# Bipolar moments and Doppler profiles of photofragments

## The statement

**Which vectors are correlated.** A dissociation event is described by three classical unit vectors: the direction $\boldsymbol\mu$ of the parent's transition dipole at the moment of absorption, the recoil direction $\mathbf v$ of the fragment, and the direction $\mathbf J$ of its angular momentum. Angle brackets denote the average over these triads before any weight for the light is applied. The ensemble is taken to be invariant under rotations (randomly oriented parents) and under inversion (no handedness). Inversion reverses $\boldsymbol\mu$ and $\mathbf v$ and leaves the axial vector $\mathbf J$ unchanged.

**What the photolysis light does.** One-photon electric-dipole absorption of light linearly polarised along the unit vector $\boldsymbol\varepsilon$ weights each event by

$$W=3(\boldsymbol\mu\cdot\boldsymbol\varepsilon)^2=1+2P_2(\boldsymbol\mu\cdot\boldsymbol\varepsilon),\tag{1}$$

where $P_l$ is a Legendre polynomial.

**What "one-photon probe" means.** The signal is the absorption of a weak beam that travels along the unit vector $\mathbf d$ and is linearly polarised along $\mathbf e$, with $\mathbf e\cdot\mathbf d=0$. Neither $\mathbf v$ nor $\mathbf J$ changes between separation and probing. In the classical limit a Q line is driven by the dipole component along $\mathbf J$ and has the weight $3(\mathbf e\cdot\mathbf J)^2$. A P or R line is driven by a component rotating in the plane normal to $\mathbf J$, and the average over that rotation gives $\tfrac32[1-(\mathbf e\cdot\mathbf J)^2]$. Both weights have unit mean over the sphere, so the line strength is divided out, and both have the form

$$W'=1+hP_2(\mathbf e\cdot\mathbf J),\qquad h=2\ \ (\mathrm Q),\qquad h=-1\ \ (\mathrm{P,R}).\tag{2}$$

**What the variable of the profile is.** The parents are at rest, the fragments have one speed $V$, and the probe line at $\nu_0$ has no width of its own. To first order in $V/c$ a fragment absorbs at $\nu=\nu_0(1+xV/c)$, with $x=\mathbf d\cdot\mathbf v$. The profile on $-1\le x\le1$ is defined as

$$I(x)=2\,\langle\,\delta(x-\mathbf d\cdot\mathbf v)\,W\,W'\,\rangle.\tag{3}$$

Without the weights, $\mathbf d\cdot\mathbf v$ is uniformly distributed with density $\tfrac12$. Hence $I(x)$ is the mean of $WW'$ over the events with the given $x$.

**How the moments are normalised.** For unit vectors $\mathbf a_1,\mathbf a_2,\mathbf n$ put $\xi=\mathbf a_1\cdot\mathbf n$, $\eta=\mathbf a_2\cdot\mathbf n$ and $\zeta=\mathbf a_1\cdot\mathbf a_2$, and define

$$\begin{aligned}
S^2_{20}&=P_2(\xi),\qquad S^2_{02}=P_2(\eta),\qquad S^0_{22}=P_2(\zeta),\\
S^2_{22}&=\tfrac12\left(3\xi^2+3\eta^2+3\zeta^2-9\xi\eta\zeta-2\right),\\
S^2_{42}&=\tfrac18\left(35\xi^2\zeta^2-20\xi\eta\zeta-5\xi^2-5\zeta^2+2\eta^2+1\right).
\end{aligned}\tag{4}$$

The bipolar moments are $b(K,0;k_1k_2)=\langle S^K_{k_1k_2}\rangle$, with $(\mathbf a_1,\mathbf a_2,\mathbf n)=(\mathbf v,\mathbf J,\boldsymbol\mu)$. The first three are pair correlations, and the last two involve all three vectors. With this sign convention three parallel vectors give $b(2,0;22)=-1$ and make the other four moments $+1$.

**What is to be derived.** With $p=\mathbf d\cdot\boldsymbol\varepsilon$ and $r=\mathbf e\cdot\boldsymbol\varepsilon$,

$$\begin{aligned}
I(x)&=g_0+g_2P_2(x)+g_4P_4(x),\\
g_0&=1+\tfrac25\,h\,b(2,0;02)\,P_2(r),\\
g_2&=2\,b(2,0;20)\,P_2(p)-\tfrac12\,h\,b(0,0;22)+\tfrac47\,h\,b(2,0;22)\,[P_2(p)+P_2(r)],\\
g_4&=\tfrac{3}{35}\,h\,b(2,0;42)\,[2P_2(r)-5P_2(p)].
\end{aligned}\tag{5}$$

The recoil anisotropy $\beta$ is defined by the laboratory density $[1+\beta P_2(\boldsymbol\varepsilon\cdot\mathbf v)]/4\pi$, and the alignment by $A_0=2\langle WP_2(\boldsymbol\varepsilon\cdot\mathbf J)\rangle$. They obey

$$\beta=2\,b(2,0;20),\qquad A_0=\tfrac45\,b(2,0;02).\tag{6}$$

If $\mathbf v\perp\mathbf J$ in every event, then $b(0,0;22)=P_2(0)=-\tfrac12$. If in addition $\boldsymbol\mu$ is statistically independent of the pair $(\mathbf v,\mathbf J)$, then $\beta=A_0=0$, and yet

$$I(x)=1+\tfrac14\,h\,P_2(x).\tag{7}$$

## First route: expansion in bipolar harmonics

**The basis.** Let $C_{km}=\sqrt{4\pi/(2k+1)}\,Y_{km}$, with Condon–Shortley phases. The bipolar harmonics are

$$B_{KQ}(k_1k_2)=\sum_{m_1m_2}\langle k_1m_1\,k_2m_2|KQ\rangle\,C_{k_1m_1}(\mathbf a_1)\,C_{k_2m_2}(\mathbf a_2).$$

The Clebsch–Gordan transformation is unitary, so these functions are complete and orthogonal on the two spheres, with mean square modulus $1/[(2k_1+1)(2k_2+1)]$. The component $Q=0$ referred to an axis $\mathbf n$ is the rotational scalar

$$B^K_{k_1k_2}(\mathbf a_1,\mathbf a_2,\mathbf n)=\sum_Q C^*_{KQ}(\mathbf n)\,B_{KQ}(k_1k_2).$$

**Why the second index of the moments is zero.** At fixed $\boldsymbol\mu$, rotational invariance makes the joint density of $\mathbf v$ and $\mathbf J$ symmetric about $\boldsymbol\mu$. Components with $Q\ne0$ about this axis therefore vanish, and orthogonality gives

$$P(\mathbf v,\mathbf J\,|\,\boldsymbol\mu)=\frac1{(4\pi)^2}\sum_{Kk_1k_2}(2k_1+1)(2k_2+1)\,M^K_{k_1k_2}\,B^K_{k_1k_2}(\mathbf v,\mathbf J,\boldsymbol\mu),\tag{8}$$

with $M^K_{k_1k_2}=\langle B^{K*}_{k_1k_2}\rangle$. Inversion multiplies $B^K_{k_1k_2}$ by $(-1)^{k_1+K}$, so $M^K_{k_1k_2}$ vanishes for odd $k_1+K$.

**How the harmonics become the polynomials (4).** For the five index sets in (4) we show that $B^K_{k_1k_2}=NS^K_{k_1k_2}$, with $N=|\langle k_10\,k_20|K0\rangle|$. If $k_1$ or $k_2$ is zero, $B$ is a single Legendre polynomial and $N=1$. For $K=0$, the coefficient $\langle2m\,2\,{-m}|00\rangle=(-1)^m/\sqrt5$ and the addition theorem give $B^0_{22}=P_2(\zeta)/\sqrt5$, so $N^2=\tfrac15$. The other two cases have $N^2=\tfrac27$ and need, for $|m|=0,1,2$ in turn,

$$\langle2m\,2\,{-m}|20\rangle=-\sqrt{\tfrac27},\ \sqrt{\tfrac1{14}},\ \sqrt{\tfrac27},\qquad
\langle4m\,2\,{-m}|20\rangle=\sqrt{\tfrac27},\ -\sqrt{\tfrac5{21}},\ \sqrt{\tfrac5{42}}.$$

Take $\mathbf n$ as polar axis, with polar angles $\theta_1,\theta_2$ and azimuth difference $\varphi$ for $\mathbf a_1,\mathbf a_2$. The spherical law of cosines gives

$$D\equiv\sin\theta_1\sin\theta_2\cos\varphi=\zeta-\xi\eta,\qquad
E\equiv\sin^2\theta_1\sin^2\theta_2\cos2\varphi=2D^2-(1-\xi^2)(1-\eta^2).$$

Pairing the terms $\pm m$ yields

$$\begin{aligned}
B^2_{22}/N&=-P_2(\xi)P_2(\eta)-\tfrac32\,\xi\eta D+\tfrac34E,\\
B^2_{42}/N&=P_4(\xi)P_2(\eta)+\tfrac54\,\xi\eta(7\xi^2-3)D+\tfrac5{16}(7\xi^2-1)E.
\end{aligned}$$

Multiplied out, these are the last two lines of (4). Thus $M^K_{k_1k_2}=N\,b(K,0;k_1k_2)$ in all five cases.

**Where the factor 2/5 comes from.** The addition theorem and orthogonality give the projection rule

$$\int\frac{d\Omega_a}{4\pi}\,P_l(\mathbf a\cdot\mathbf n)\,C_{km}(\mathbf a)=\frac{\delta_{lk}}{2l+1}\,C_{km}(\mathbf n).\tag{9}$$

The laboratory density is the average of (8) over a uniform $\boldsymbol\mu$ with the weight (1). The dipole direction enters (8) through $C^*_{KQ}(\boldsymbol\mu)$. By (9), the constant in $W$ keeps $K=0$, while $2P_2$ keeps $K=2$, multiplies it by $\tfrac25$ and replaces $\boldsymbol\mu$ by $\boldsymbol\varepsilon$:

$$P(\mathbf v,\mathbf J)=\frac1{(4\pi)^2}\sum_{k_1k_2}(2k_1+1)(2k_2+1)\left[M^0_{k_1k_2}B^0_{k_1k_2}+\tfrac25M^2_{k_1k_2}B^2_{k_1k_2}\right].\tag{10}$$

Here the harmonics have the arguments $(\mathbf v,\mathbf J,\boldsymbol\varepsilon)$.

**Why one factor is 2 and the other 4/5.** Integrating (10) over $\mathbf J$ keeps $k_2=0$, hence $k_1=K$, and leaves $[1+5\cdot\tfrac25\,b(2,0;20)P_2(\boldsymbol\varepsilon\cdot\mathbf v)]/4\pi$. Integrating over $\mathbf v$ leaves the same form for $\mathbf J$, with $b(2,0;02)$. Now $\beta$ is the coefficient of $P_2$, whereas $A_0$ is twice its mean. The mean of $P_2^2$ over the sphere is $\tfrac15$, and (6) follows.

**How the probe picks out moments.** Insert $2\delta(x-y)=\sum_l(2l+1)P_l(x)P_l(y)$ into (3). The coefficient of $P_l(x)$ is

$$g_l=(2l+1)(R_{l0}+hR_{l2}),\qquad R_{k_1k_2}=\langle W\,P_{k_1}(\mathbf d\cdot\mathbf v)\,P_{k_2}(\mathbf e\cdot\mathbf J)\rangle.$$

Apply (9) to (10) once on each sphere. The factors $2k_1+1$ and $2k_2+1$ cancel, $\mathbf v$ becomes $\mathbf d$, and $\mathbf J$ becomes $\mathbf e$:

$$R_{k_1k_2}=M^0_{k_1k_2}B^0_{k_1k_2}(\mathbf d,\mathbf e,\boldsymbol\varepsilon)+\tfrac25M^2_{k_1k_2}B^2_{k_1k_2}(\mathbf d,\mathbf e,\boldsymbol\varepsilon).\tag{11}$$

**Why there are five moments.** The probe supplies $k_2=0$ and $2$. For $k_2=0$ the triangle rule requires $k_1=K$, which gives the normalisation and $b(2,0;20)$. For $k_2=2$ and $K=0$ it requires $k_1=2$, which gives $b(0,0;22)$. For $k_2=2$ and $K=2$ it allows $k_1=0,\dots,4$, and inversion removes $1$ and $3$. This leaves $b(2,0;02)$, $b(2,0;22)$ and $b(2,0;42)$.

**The coefficients.** Each product $MB$ in (11) equals $N^2bS$, so

$$\begin{aligned}
g_0&=1+\tfrac25\,h\,b(2,0;02)\,S^2_{02},\\
g_2&=2\,b(2,0;20)\,S^2_{20}+h\,b(0,0;22)\,S^0_{22}+\tfrac47\,h\,b(2,0;22)\,S^2_{22},\\
g_4&=\tfrac{36}{35}\,h\,b(2,0;42)\,S^2_{42}.
\end{aligned}$$

The polynomials are taken at the laboratory cosines $(\xi,\eta,\zeta)=(p,r,0)$, because the probe is transverse. At $\zeta=0$, (4) reduces to

$$S^0_{22}=-\tfrac12,\qquad S^2_{22}=P_2(\xi)+P_2(\eta),\qquad S^2_{42}=\tfrac1{12}[2P_2(\eta)-5P_2(\xi)].\tag{12}$$

Substitution gives (5).

**What survives when the dipole direction is forgotten.** If $\boldsymbol\mu$ is independent of $(\mathbf v,\mathbf J)$, every moment with $K=2$ contains the vanishing average of $C_{2Q}(\boldsymbol\mu)$. The density (10) is then invariant under rotations, and $\beta=A_0=0$. The moment $b(0,0;22)$ does not contain $\boldsymbol\mu$ and keeps its value. Putting it equal to $-\tfrac12$ in (5) gives (7).

## Second route: direct average over orientations

**Which angles are averaged.** Treat each triad as a rigid body. By rotational invariance its orientation is uniformly distributed, independently of its internal angles. Choose as Euler angles the polar angle of $\mathbf v$ about $\mathbf d$, whose cosine is $x$, the azimuth $\psi$ of $\mathbf v$ about $\mathbf d$, and the angle $\chi$ of rotation about $\mathbf v$. Then $I(x)$ is the mean of

$$WW'=1+2P_2(\boldsymbol\mu\cdot\boldsymbol\varepsilon)+hP_2(\mathbf e\cdot\mathbf J)+2h\,P_2(\boldsymbol\mu\cdot\boldsymbol\varepsilon)P_2(\mathbf e\cdot\mathbf J)\tag{13}$$

over $\chi$, the internal angles and $\psi$. Write $u=\mathbf v\cdot\boldsymbol\varepsilon$ and $w=\mathbf v\cdot\mathbf e$.

**Turning about the recoil direction: the single factors.** Take $\mathbf v$ as polar axis. For two directions with polar angles $\theta,\theta'$ and azimuth difference $\chi$, squaring the law of cosines shows that $P_2$ of their scalar product is

$$P_2(\cos\theta)P_2(\cos\theta')+3\sin\theta\cos\theta\,\sin\theta'\cos\theta'\cos\chi+\tfrac34\sin^2\theta\,\sin^2\theta'\cos2\chi.\tag{14}$$

The last two terms average to zero over $\chi$. With an arrow for the average over $\chi$ and the internal angles,

$$P_2(\boldsymbol\mu\cdot\boldsymbol\varepsilon)\to b(2,0;20)\,P_2(u),\qquad P_2(\mathbf e\cdot\mathbf J)\to b(0,0;22)\,P_2(w).\tag{15}$$

The mean of $W$ at fixed $\mathbf v$ is therefore $1+2b(2,0;20)P_2(u)$, which gives $\beta$. The same step with $\mathbf J$ as polar axis gives $1+2b(2,0;02)P_2(\boldsymbol\varepsilon\cdot\mathbf J)$. Multiplying this by $2P_2(\boldsymbol\varepsilon\cdot\mathbf J)$ and averaging over the sphere gives $A_0$, so (6) holds.

**Why the product does not factorise.** The rotation about $\mathbf v$ carries $\boldsymbol\mu$ and $\mathbf J$ along together. Let $\alpha$ be the azimuth of $\mathbf J$ measured from $\boldsymbol\mu$, and $\alpha'$ that of $\mathbf e$ measured from $\boldsymbol\varepsilon$. If the first factor of the product has the azimuth difference $\chi$ in (14), the second has $\chi+\alpha-\alpha'$. Unequal harmonics average to zero, and equal harmonics $m=1,2$ leave

$$\tfrac12\cos m(\alpha-\alpha')=\tfrac12\left(\cos m\alpha\cos m\alpha'+\sin m\alpha\sin m\alpha'\right).$$

Inversion combined with a rotation gives a reflection in a plane containing $\mathbf v$. Apart from a reversal of $\mathbf J$, which does not affect $W'$, this reflection changes $\alpha$ into $-\alpha$. The sine terms therefore cancel in the ensemble.

**The three averages that remain.** In terms of $\xi=\mathbf v\cdot\boldsymbol\mu$, $\eta=\mathbf J\cdot\boldsymbol\mu$ and $\zeta=\mathbf v\cdot\mathbf J$, the product of $\cos\alpha$ with the sines of the two polar angles is $\eta-\xi\zeta$. The three harmonics thus lead to

$$F_0=P_2(\xi)P_2(\zeta),\qquad F_1=3\xi\zeta(\eta-\xi\zeta),\qquad F_2=\tfrac34\left[2(\eta-\xi\zeta)^2-(1-\xi^2)(1-\zeta^2)\right].$$

Let $T_m=\langle F_m\rangle$, and let $F'_m$ be the same functions at the laboratory cosines $(\xi,\eta,\zeta)=(u,r,w)$. Then

$$P_2(\boldsymbol\mu\cdot\boldsymbol\varepsilon)P_2(\mathbf e\cdot\mathbf J)\to T_0F'_0+\tfrac12T_1F'_1+\tfrac12T_2F'_2,\tag{16}$$

where

$$\begin{aligned}
F'_0&=\tfrac14(9u^2w^2-3u^2-3w^2+1),\qquad F'_1=3(ruw-u^2w^2),\\
F'_2&=\tfrac34(2r^2-4ruw+u^2w^2+u^2+w^2-1).
\end{aligned}$$

**Going round the Doppler cone.** Put the third Cartesian axis along $\mathbf d$ and the first along $\mathbf e$. Then $\boldsymbol\varepsilon=(r,t,p)$ with $t^2=1-p^2-r^2$, and $\mathbf v=(\sigma\cos\psi,\sigma\sin\psi,x)$ with $\sigma^2=1-x^2$. Hence $w=\sigma\cos\psi$ and $u=\sigma(r\cos\psi+t\sin\psi)+px$. With a bar for the mean over $\psi$,

$$\begin{aligned}
\overline{w^2}&=\tfrac12\sigma^2,\qquad \overline{uw}=\tfrac12\sigma^2r,\qquad \overline{u^2}=\tfrac12\sigma^2(1-p^2)+p^2x^2,\\
\overline{u^2w^2}&=\tfrac18\sigma^4(1-p^2+2r^2)+\tfrac12\sigma^2x^2p^2.
\end{aligned}$$

For the single factors (15) this gives

$$\overline{P_2(u)}=P_2(p)P_2(x),\qquad \overline{P_2(w)}=-\tfrac12P_2(x).\tag{17}$$

**Where the fourth-order term comes from.** The mean $\overline{u^2w^2}$ is quartic in $x$. Use $x^2=\tfrac13(1+2P_2)$ and $x^4=\tfrac1{35}(7+20P_2+8P_4)$, and abbreviate

$$X=P_2(r),\qquad Y=[P_2(p)+P_2(r)]\,P_2(x),\qquad Z=[2P_2(r)-5P_2(p)]\,P_4(x).$$

The three cone averages become

$$\overline{F'_0}=\frac X5-\frac{2Y}7+\frac{3Z}{70},\qquad
\frac{\overline{F'_1}}2=\frac X5-\frac Y7-\frac Z{35},\qquad
\frac{\overline{F'_2}}2=\frac X5+\frac{2Y}7+\frac Z{140}.$$

The mean of (16) is therefore

$$\tfrac15X\,(T_0+T_1+T_2)+\tfrac27Y\left(-T_0-\tfrac12T_1+T_2\right)+\tfrac3{70}Z\left(T_0-\tfrac23T_1+\tfrac16T_2\right).\tag{18}$$

**Recognising the moments.** Multiplying out the $F_m$ and comparing with (4) gives

$$F_0+F_1+F_2=S^2_{02},\qquad -F_0-\tfrac12F_1+F_2=S^2_{22},\qquad F_0-\tfrac23F_1+\tfrac16F_2=S^2_{42}.$$

The brackets in (18) are thus $b(2,0;02)$, $b(2,0;22)$ and $b(2,0;42)$. Inserting (15), (17) and (18) into (13) gives (5).

**Why an isotropic sample has a shaped line.** If $\boldsymbol\mu$ is independent of $(\mathbf v,\mathbf J)$, the weight $W$ averages to 1 for every pair, and $\beta=A_0=0$. If also $\mathbf J\perp\mathbf v$, then $\mathbf J$ is uniform on the circle normal to $\mathbf v$, and $(\mathbf e\cdot\mathbf J)^2$ has the mean $\tfrac12(1-w^2)$. On the cone this becomes $\tfrac14(1+x^2)$, so selecting a Doppler shift selects an aligned subset of fragments. The Q profile is $\tfrac34(1+x^2)$ and the P or R profile is $\tfrac38(3-x^2)$, which are the two cases of (7).

## What each route assumes

**Shared premises.** Both routes use classical directions, the weights (1) and (2), invariance under rotations and inversion, and the first-order Doppler shift for one speed from parents at rest. Neither assumes a relation among $\boldsymbol\mu$, $\mathbf v$ and $\mathbf J$ in reaching (5) and (6). Rotation of the parent between absorption and separation is therefore included, through the values of the moments.

**The first route.** It uses the completeness and orthogonality of the bipolar harmonics, the addition theorem and the Clebsch–Gordan coefficients. Rotational invariance enters as a uniform $\boldsymbol\mu$ and as axial symmetry about it, and inversion removes the terms with $k_1=1,3$. A finite number of projections of (8) enters the profile, so pointwise convergence is not needed and sharply fixed triads are covered. The density (10) contains no property of the probe: the weight (2) enters at the projection, and $\mathbf e\cdot\mathbf d=0$ in the last step.

**The second route.** It needs neither an expansion of the density nor coupling coefficients. Rotational invariance enters as uniform Euler angles, and inversion removes the sine terms. The quadratic form of both weights is used from the start, in (14), and transversality is built into the axes of the cone. The route gives the profile and the two one-vector distributions without constructing the joint density.

## Reading the result

**When one shape parameter suffices.** The product $b(2,0;02)P_2(r)$ lies between $-\tfrac12$ and $1$, so $g_0\ge\tfrac35$ for both values of $h$. Division by $g_0$ gives

$$I(x)/g_0=1+\beta_{\rm eff}P_2(x)+\gamma_{\rm eff}P_4(x),\qquad \beta_{\rm eff}=g_2/g_0,\qquad \gamma_{\rm eff}=g_4/g_0.$$

By (5), the shape reduces to $1+\beta_{\rm eff}P_2(x)$ if and only if $b(2,0;42)=0$ or $5p^2=1+2r^2$. The geometry $p^2=r^2=\tfrac13$ meets the second condition and removes every term with $K=2$. It leaves $\beta_{\rm eff}=-\tfrac12h\,b(0,0;22)$, whatever the other moments are.

**A model for OD and OH from HOD.** For the first absorption band assume that $\boldsymbol\mu$ is normal to the plane of the nuclei and that the nuclei move in this fixed plane. Assume zero total angular momentum, with spins and the electronic and photon angular momenta left out. The angular momentum of the rotating diatomic fragment then cancels the orbital angular momentum of recoil, so $\mathbf J\perp\mathbf v$ and $\mathbf J$ lies along $\pm\boldsymbol\mu$. In both channels $(\xi,\eta,\zeta)=(0,\pm1,0)$, and (4) and (6) give the model values

$$\beta=-1,\quad A_0=\tfrac45,\quad b(0,0;22)=-\tfrac12,\quad b(2,0;22)=\tfrac12,\quad b(2,0;42)=\tfrac38.$$

Equation (5) then yields:

| Direction of $\boldsymbol\varepsilon$ | Branch | $g_0$ | $\beta_{\rm eff}$ | $\gamma_{\rm eff}$ |
|---|---|---|---|---|
| along $\mathbf d$ | Q | 0.600 | −0.357 | −0.643 |
| along $\mathbf d$ | P, R | 1.20 | −1.16 | 0.161 |
| along $\mathbf e$ | Q | 1.80 | 0.714 | 0.161 |
| along $\mathbf e$ | P, R | 0.600 | 0.179 | −0.241 |
| normal to both | Q | 0.600 | 0.714 | 0.161 |
| normal to both | P, R | 1.20 | 0.446 | −0.0402 |

**What dropping the fourth-order term would do.** In the first row $I(x)=\tfrac9{16}(1-x^2)(1+3x^2)$. It has two maxima, at $x=\pm1/\sqrt3$, which no parabola reproduces. In the second row $\beta_{\rm eff}<-1$, so $1+\beta_{\rm eff}P_2(x)$ would be negative at $x=\pm1$. The full profile is zero there, because $\mathbf v\parallel\boldsymbol\varepsilon$ forces $\boldsymbol\mu\perp\boldsymbol\varepsilon$ in this model.

Dropping the fourth-order term turns each profile into a parabola, and the figure compares the two forms of $I(x)/g_0$ for the HOD model with $\boldsymbol\varepsilon$ along $\mathbf d$ ($p=1$, $r=0$). For the Q line the parabola replaces the two maxima by a single one at the centre and ends at 0.64 instead of zero. For a P or R line it stays close to the full profile but falls to the unphysical value −0.16 at $x=\pm1$.

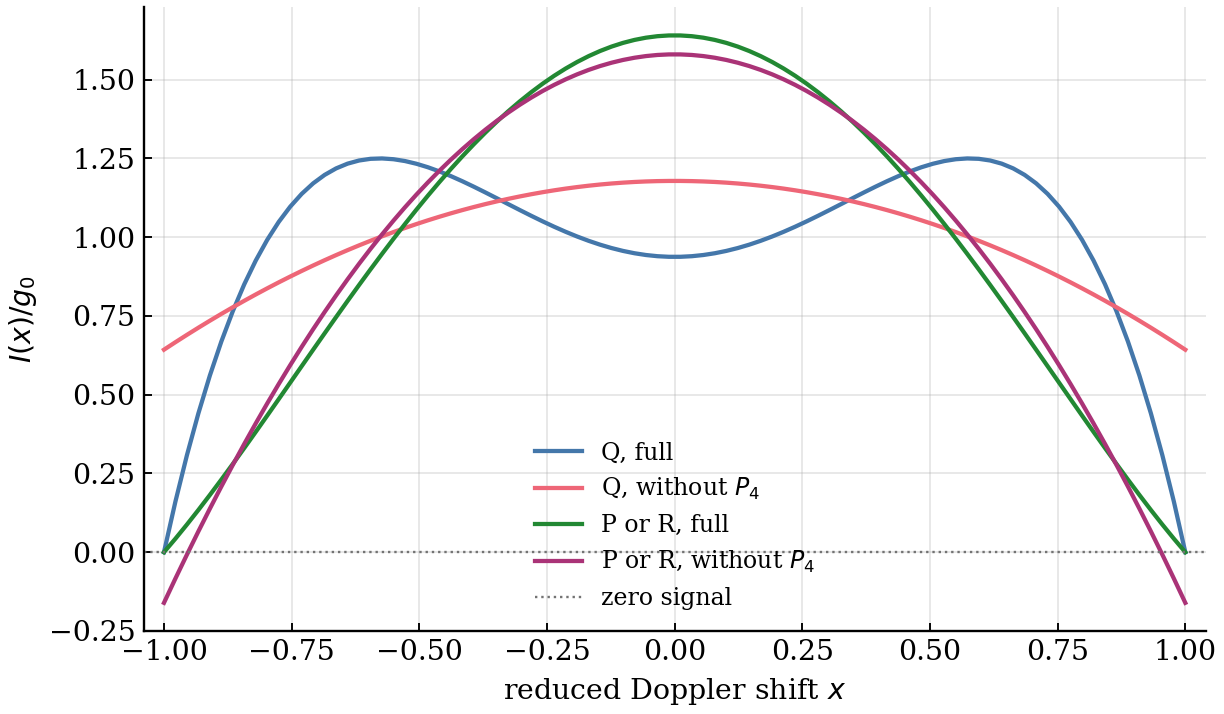

**Where the isotope enters.** Let the diatomic fragment have mass $m_f$, the atom mass $m_a$, and the pair the translational energy $E_t$. Conservation of momentum gives

$$V=\sqrt{\frac{2E_t\,m_a}{m_f\,(m_f+m_a)}}.$$

Take masses of 1.008, 2.014 and 15.995 amu for H, D and O, an assumed $E_t$ of 1.5 eV in both channels, and an assumed probe wavelength $\lambda$ of 300 nm for both fragments. The model speeds are 0.923 km/s for OD and 1.34 km/s for OH. The profiles extend to $V/\lambda$ on either side of $\nu_0$, which is 3.08 GHz for OD and 4.48 GHz for OH. In this model the two fragments have the same shape in $x$, on frequency scales that differ by the factor 1.45.